Dear colleague,

I take the $^{14}$N nucleus of your NV centre to be a spin 1, with $z$ along the axis of the centre and the spin operators $S_i$ in units of $\hbar$. Its density matrix $\rho$ is Hermitian, has unit trace and has no negative eigenvalue. These conditions contain no energy or time, so the domain they allow for the polarisations is independent of field, temperature and light. The couplings and rates with which I place the spin in that domain are assumed round parameters, and the resulting numbers belong to the model.

\subsection*{The allowed domain}

Define
\begin{equation}
S_{ij}=\tfrac32(S_iS_j+S_jS_i)-2\delta_{ij},\qquad
P_i=\langle S_i\rangle,\qquad P_{ij}=\langle S_{ij}\rangle ,
\end{equation}
and write $p_z=P_z$ and $p_{zz}=P_{zz}$. The tensor $P_{ij}$ is symmetric and traceless. In the Cartesian basis $(S_i)_{kl}=-\mathrm{i}\epsilon_{ikl}$, which gives $(S_{ij})_{kl}=\delta_{ij}\delta_{kl}-\tfrac32(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})$ and
\begin{equation}
\begin{aligned}
&\mathrm{Tr}\,S_iS_j=2\delta_{ij},\qquad \mathrm{Tr}\,S_iS_{jk}=0,\\
&\mathrm{Tr}\,S_{ij}S_{kl}=\tfrac92(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})-3\delta_{ij}\delta_{kl}.
\end{aligned}
\end{equation}
The identity, the three $S_i$ and the five independent $S_{ij}$ span the Hermitian $3\times3$ matrices, and these traces fix the coefficients:
\begin{equation}
\rho=\frac13\Bigl[1+\frac32\,\mathbf P\cdot\mathbf S+\frac13\sum_{ij}P_{ij}S_{ij}\Bigr].
\label{eq:rho}
\end{equation}
Non-negative eigenvalues of unit sum have a sum of squares of at most 1, so the purity obeys
\begin{equation}
\Pi\equiv\mathrm{Tr}\,\rho^2=\frac13+\frac12P^2+\frac19\sum_{ij}P_{ij}^2\le1 .
\label{eq:purity}
\end{equation}

The populations $n_m$ of the eigenstates of $S_z$ satisfy $p_z=n_1-n_{-1}$ and $p_{zz}=1-3n_0$. With unit sum they are
\begin{equation}
n_{\pm1}=\frac{2\pm3p_z+p_{zz}}{6},\qquad n_0=\frac{1-p_{zz}}{3},
\label{eq:pop}
\end{equation}
and since none can be negative,
\begin{equation}
3|p_z|-2\le p_{zz}\le1 .
\label{eq:triangle}
\end{equation}
This is a triangle in the $(p_z,p_{zz})$ plane. Its vertices $(\pm1,1)$ and $(0,-2)$ are the states $m=\pm1$ and $m=0$, and on each edge one population vanishes. I call the two slanted edges the floor. The condition is necessary for any state. It is sufficient for an axial state, meaning one diagonal in $m$, whose eigenvalues are the $n_m$.

The interval open to $p_{zz}$ has length $3(1-|p_z|)$, so it closes linearly as the vector polarisation saturates. The floor crosses zero at $|p_z|=2/3$: if you find a larger vector polarisation, the tensor polarisation must be positive.

\subsection*{Small and large purity}

The eigenvalues of $\rho$ are the roots of
\begin{equation}
\lambda^3-\lambda^2+\tfrac12(1-\Pi)\lambda-\det\rho=0 .
\end{equation}
If $\Pi\le1$ and $\det\rho\ge0$, the left side is negative for every $\lambda<0$, so no root is negative. Conversely, non-negative roots imply both inequalities. In the Cartesian basis Eq.~(\ref{eq:rho}) reads $\rho_{kl}=\tfrac13(\delta_{kl}-P_{kl})-\tfrac{\mathrm i}{2}\sum_j\epsilon_{klj}P_j$. Along the principal axes of $P_{ij}$, with $w_k=(1-P_{kk})/3$, the determinant condition becomes
\begin{equation}
\det\rho=w_1w_2w_3-\tfrac14\sum_kw_kP_k^2\ge0 .
\label{eq:det}
\end{equation}
Equations~(\ref{eq:purity}) and (\ref{eq:det}) together are necessary and sufficient in all eight parameters.

The crossover lies at $\Pi=1/2$. If one eigenvalue $\lambda$ is negative, the other two sum to $1-\lambda$, so that $\Pi\ge\lambda^2+(1-\lambda)^2/2>1/2$. Any set of polarisations with $\Pi\le1/2$ is therefore allowed, whereas for $1/2<\Pi\le1$ the determinant decides. An axial state has $P_{xx}=P_{yy}=-p_{zz}/2$ and
\begin{equation}
\Pi=\tfrac13+\tfrac12p_z^2+\tfrac16p_{zz}^2 .
\label{eq:axial}
\end{equation}
The points $p_z=0$, $1<p_{zz}\le2$ cover that whole range of purity and have $n_0<0$, so the purity bound cannot replace the triangle.

\subsection*{Small and large coherence}

Measure the coherence between $m=1$ and $m=-1$ by
\begin{equation}
\eta=6|\rho_{1,-1}|=\sqrt{(P_{xx}-P_{yy})^2+4P_{xy}^2}.
\end{equation}
Positivity of the corresponding $2\times2$ minor requires $n_1n_{-1}\ge\eta^2/36$. With Eq.~(\ref{eq:pop}) this gives
\begin{equation}
p_{zz}+2\ge\sqrt{9p_z^2+\eta^2}\simeq
\begin{cases}
3|p_z|+\dfrac{\eta^2}{6|p_z|}, & \eta\ll3|p_z|,\\[2ex]
\eta+\dfrac{9p_z^2}{2\eta}, & \eta\gg3|p_z|.
\end{cases}
\label{eq:cone}
\end{equation}
This coherence raises the floor in second order along the slanted edges and in first order at the lower vertex. The regimes meet at $\eta=3|p_z|$.

\subsection*{Small and large spin}

For a spin $J$ define the alignment $A_0=\langle3J_z^2-J(J+1)\rangle/[J(J+1)]$, which equals $p_{zz}/2$ for $J=1$. The mean $\langle J_z^2\rangle$ lies between the extreme values of $m^2$. The largest is $J^2$, and the smallest is 0 for integer $J$ and $1/4$ for half-integer $J$. Hence
\begin{equation}
\frac{2J-1}{J+1}\ge A_0\ge
\begin{cases}
-1, & J\ \text{integer},\\[1ex]
-1+\dfrac{3}{4J(J+1)}, & J\ \text{half-integer}.
\end{cases}
\end{equation}
At $J=1/2$ both bounds vanish. For large $J$ the upper bound is $2-3/J+3/J^2+\dots$ and the half-integer lower bound is $-1+3/(4J^2)-3/(4J^3)+\dots$, so the interval tends to $[-1,2]$. For integer $J$ its length is $3J/(J+1)$. Your spin 1 has half the limiting length and in this sense sits at the crossover.

\subsection*{Thermal equilibrium}

For a field $B>0$ along $z$, and with no coupling to the electron spin, I take
\begin{equation}
H/h=-\nu_QS_z^2-\gamma_nBS_z ,
\end{equation}
with assumed values $\nu_Q=5$~MHz and $\gamma_n=3$~MHz/T. The quadrupole, Zeeman and thermal energies form two independent ratios,
\begin{equation}
x=\frac{h\gamma_nB}{k_BT},\qquad y=\frac{h\nu_Q}{k_BT}.
\end{equation}
The Boltzmann weights are $e^{y\pm x}$ for $m=\pm1$ and 1 for $m=0$, so that
\begin{equation}
p_z=\frac{\tanh x}{1+u},\qquad p_{zz}=\frac{1-2u}{1+u},\qquad u=\frac{e^{-y}}{2\cosh x}.
\label{eq:thermal}
\end{equation}

For $x,y\ll1$, expansion through second order gives
\begin{equation}
p_z\simeq\frac{2x}{3}\Bigl(1+\frac y3\Bigr),\qquad
p_{zz}\simeq\frac{2y}{3}+\frac{x^2}{3}-\frac{y^2}{9}.
\end{equation}
At $T=300$~K and $B=50$~mT the model has $x=2.40 \times 10^{-8}$ and $y=8.00 \times 10^{-7}$, hence $p_z=1.60 \times 10^{-8}$ and $p_{zz}=5.33 \times 10^{-7}$. Two crossover fields follow from the expansion. The leading terms of $p_z$ and $p_{zz}$ are equal at $x=y$, and the Zeeman term of $p_{zz}$ equals its leading quadrupole term at $x^2=2y$. These conditions give
\begin{equation}
B_1=\frac{\nu_Q}{\gamma_n},\qquad B_2=\frac{1}{\gamma_n}\sqrt{\frac{2\nu_Qk_BT}{h}},
\end{equation}
or $B_1=1.67$~T and, at this temperature, $B_2=2640$~T. Below $B_2$ the tensor polarisation scales as $1/T$, and above it as $B^2/T^2$ while $x\ll1$.

If either $x$ or $y$ is large, $u$ is small and Eq.~(\ref{eq:thermal}) gives
\begin{equation}
p_{zz}\simeq1-3u,\qquad p_z\simeq(1-u)\tanh x .
\end{equation}
For $x\gg1$ the second relation becomes $1-p_z\simeq2e^{-2x}+e^{-x-y}$. Cooling at $B\ll B_1$ therefore has two stages. The state first rises from the origin to the midpoint $(0,1)$ of the top edge, around $T_Q=h\nu_Q/k_B=0.240$~mK. It then moves along that edge to the vertex $(1,1)$, around $T_Z=h\gamma_nB/k_B$, which is 0.00720~mK at the field above. Since $n_{-1}/n_0=e^{y-x}$, the final approach changes at $B_1$: for $B>B_1$ the level $m=-1$ empties faster, and the state reaches the vertex along the floor.

\subsection*{Weak and strong pumping}

I model optical pumping by rate equations for an axial state. Relaxation connects neighbouring values of $m$ at a rate $\Gamma$ in each direction, which corresponds to $x=y=0$ in the dark. Light adds a rate $W$ to each of the two upward steps. The steady state then depends on the single ratio $s=W/\Gamma$. No net current flows through either link, so $n_{m+1}=(1+s)n_m$ and
\begin{equation}
p_z=\frac{s(s+2)}{D},\qquad p_{zz}=\frac{s^2}{D},\qquad D=s^2+3s+3 .
\label{eq:pump}
\end{equation}
Eliminating $s$ gives $p_{zz}=2-\sqrt{4-3p_z^2}$, an elliptical arc from the origin to the vertex $(1,1)$. The height of the state above the floor is
\begin{equation}
g\equiv p_{zz}-3p_z+2=6n_{-1}=\frac6D .
\label{eq:gap}
\end{equation}

For $s\ll1$,
\begin{equation}
p_z=\frac{2s}{3}-\frac{s^2}{3}+O(s^3),\qquad p_{zz}=\frac{s^2}{3}-\frac{s^3}{3}+O(s^4),
\end{equation}
so the tensor polarisation starts as $\tfrac34p_z^2$. For $s\gg1$,
\begin{equation}
1-p_z\simeq\frac1s-\frac{3}{s^3},\qquad
1-p_{zz}\simeq\frac3s-\frac{6}{s^2},\qquad
g\simeq\frac{6}{s^2}-\frac{18}{s^3}.
\end{equation}
The distance to the vertex falls as $1/s$ and the height above the floor as $1/s^2$, so the arc arrives tangent to the floor. I define the crossovers by $p_z=1/2$ and by $p_{zz}=1/2$. Equation~(\ref{eq:pump}) places them, respectively, at
\begin{equation}
s_1=\frac{\sqrt{13}-1}{2}=1.30,\qquad s_2=\frac{3+\sqrt{21}}{2}=3.79.
\end{equation}

\subsection*{Field dependence of the pump}

Let optical excitations occur at a rate $R$ and last for exponentially distributed times of mean $\tau$, with $R\tau\ll1$ so that I can treat them as separate events. During each, an electron--nuclear flip-flop couples $m$ to $m+1$ as a two-level system with matrix element $ha$ and frequency detuning $\delta=\gamma_e(B-B_0)$, taken equal for both steps. Afterwards the electron is reset without a change of $m$. Averaging Rabi's formula, with $\Omega^2=4a^2+\delta^2$, gives
\begin{equation}
\frac WR=\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\,\frac{4a^2}{\Omega^2}\sin^2(\pi\Omega t)
=\frac{2a^2}{4a^2+\delta^2+(2\pi\tau)^{-2}} .
\end{equation}
The five frequencies $a$, $\delta$, $1/\tau$, $R$ and $\Gamma$ form four ratios. One of them, $R\tau$, has dropped out. The others can be chosen as $R/\Gamma$, $\kappa=4\pi a\tau$ and $\Delta=(B-B_0)/b$, with
\begin{equation}
s=\frac{s_0}{1+\Delta^2},\qquad
s_0=\frac{R}{2\Gamma}\,\frac{\kappa^2}{1+\kappa^2},\qquad
b=\frac{\sqrt{1+\kappa^2}}{2\pi\tau\gamma_e}.
\label{eq:field}
\end{equation}
For $\kappa\ll1$ the lifetime sets the width: $b\simeq(1+\kappa^2/2)/(2\pi\tau\gamma_e)$, while $s_0\simeq R\kappa^2(1-\kappa^2)/(2\Gamma)$. For $\kappa\gg1$ the coupling sets it: $b\simeq(2a/\gamma_e)[1+1/(2\kappa^2)]$, while $s_0\simeq R(1-\kappa^{-2})/(2\Gamma)$ saturates. The leading terms cross at $\kappa=1$.

For $s_0>s_2$, the polarisations $p_z$ and $p_{zz}$ exceed $1/2$ within distances $b_1$ and $b_2$ of $B_0$, respectively, where
\begin{equation}
b_k=b\sqrt{\frac{s_0}{s_k}-1}\simeq b\sqrt{\frac{s_0}{s_k}}\Bigl(1-\frac{s_k}{2s_0}\Bigr)
\end{equation}
and the last form needs $s_0\gg s_k$. Both windows then grow as $\sqrt R$, and their ratio tends to $\sqrt{s_2/s_1}=1.71$, whatever the couplings. In the far wings, where $|\Delta|\gg1$ and $s\ll1$, the decays are $p_z\simeq2s_0/(3\Delta^2)$ and $p_{zz}\simeq s_0^2/(3\Delta^4)$.

I assume $a=20$~MHz, $\tau=10$~ns, $\gamma_e=28$~MHz/mT, $R=1000$~ms$^{-1}$ and $\Gamma=10$~ms$^{-1}$. Then $R\tau=0.010$ and $\kappa=2.51$, on the coupling side of the crossover. The pump has $s_0=43.2$ and $b=1.54$~mT, and the windows have half-widths $b_1=8.72$~mT and $b_2=4.95$~mT. Equations~(\ref{eq:axial}) and (\ref{eq:pump})--(\ref{eq:field}) give the following states.

\begin{center}
\begin{tabular}{cccccc}
\hline
$|B-B_0|$ (mT) & $s$ & $p_z$ & $p_{zz}$ & $g$ & $\Pi$\\
\hline
0 & $43.2$ & $0.977$ & $0.934$ & $0.00301$ & $0.956$\\
$3$ & $8.98$ & $0.892$ & $0.729$ & $0.0543$ & $0.819$\\
$10$ & $0.997$ & $0.428$ & $0.142$ & $0.859$ & $0.428$\\
$30$ & $0.113$ & $0.0713$ & $0.00381$ & $1.79$ & $0.336$\\
\hline
\end{tabular}
\end{center}

Where in the allowed domain does the pump place the spin? The figure shows the half $p_z\ge0$ of the triangle, between the floor and the top edge, with the arc $p_{zz}=2-\sqrt{4-3p_z^2}$ and the states of the table, which from left to right have $|B-B_0|=30$, $10$, $3$ and 0~mT. The arc leaves the origin far above the floor and arrives tangent to it at the vertex $(1,1)$, so that at $B=B_0$ only a height $g=0.00301$ remains.

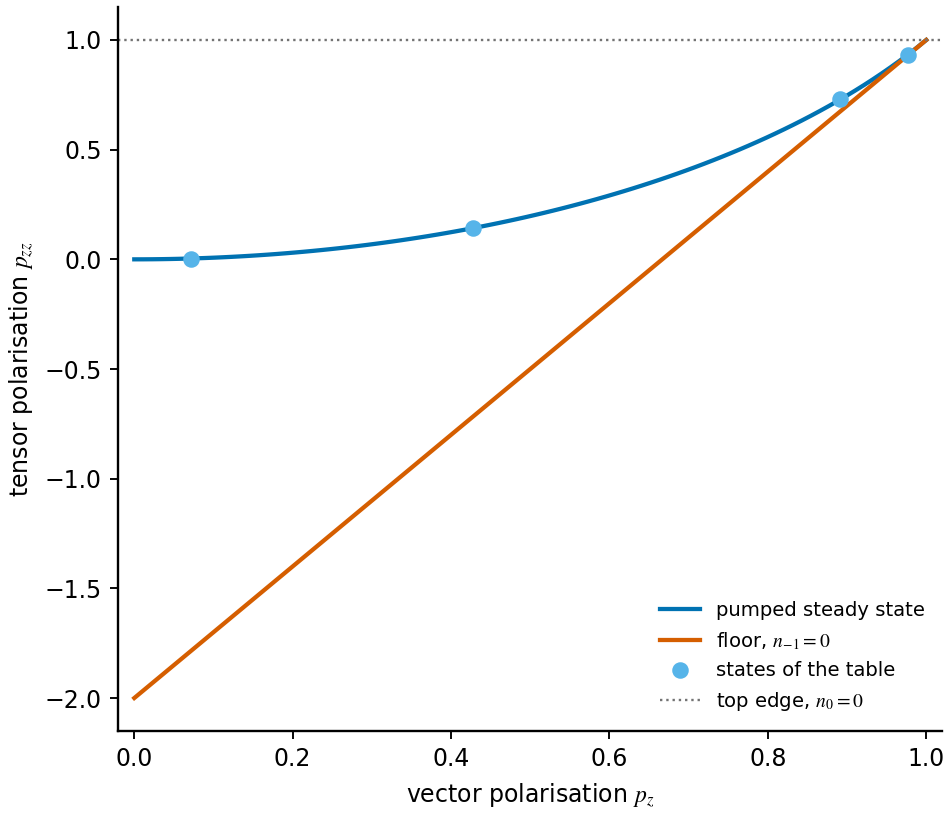

By Eq.~(\ref{eq:cone}), any state with the populations of this model obeys $\eta\le6(1+s)/D=2(1-p_{zz})$. This bound on the coherence between $m=1$ and $m=-1$ thus shrinks as $6/s$ under strong pumping, and at $B=B_0$ it is $\eta\le0.133$.

\subsection*{Resolving the floor}

Suppose that you determine $p_z$ and $p_{zz}$ with independent, unbiased Gaussian errors, each of standard deviation $\sigma$. By Eq.~(\ref{eq:gap}) your estimate of $g$ has standard deviation $\sqrt{10}\,\sigma$, and it comes out negative with probability
\begin{equation}
\mathcal P=\frac12\,\mathrm{erfc}\Bigl(\frac{g}{\sqrt{20}\,\sigma}\Bigr)
\simeq\frac12-\frac{g}{\sqrt{20\pi}\,\sigma},
\end{equation}
where the last form holds for $g\ll\sigma$. The crossover is at $g=\sqrt{10}\,\sigma$. Since $D=(s+\tfrac32)^2+\tfrac34$, it corresponds, for $\sqrt{10}\,\sigma<2$, to
\begin{equation}
s_\sigma=\sqrt{\frac{6}{\sqrt{10}\,\sigma}-\frac34}-\frac32 ,
\end{equation}
which grows as $\sigma^{-1/2}$ for small errors. An assumed $\sigma=0.01$ gives $s_\sigma=12.2$, below the $s_0$ of the model. At $B=B_0$ the state then lies inside the triangle by less than one standard deviation, and your reading falls below the floor of Eq.~(\ref{eq:triangle}) with probability $0.46$ although $\rho$ is positive.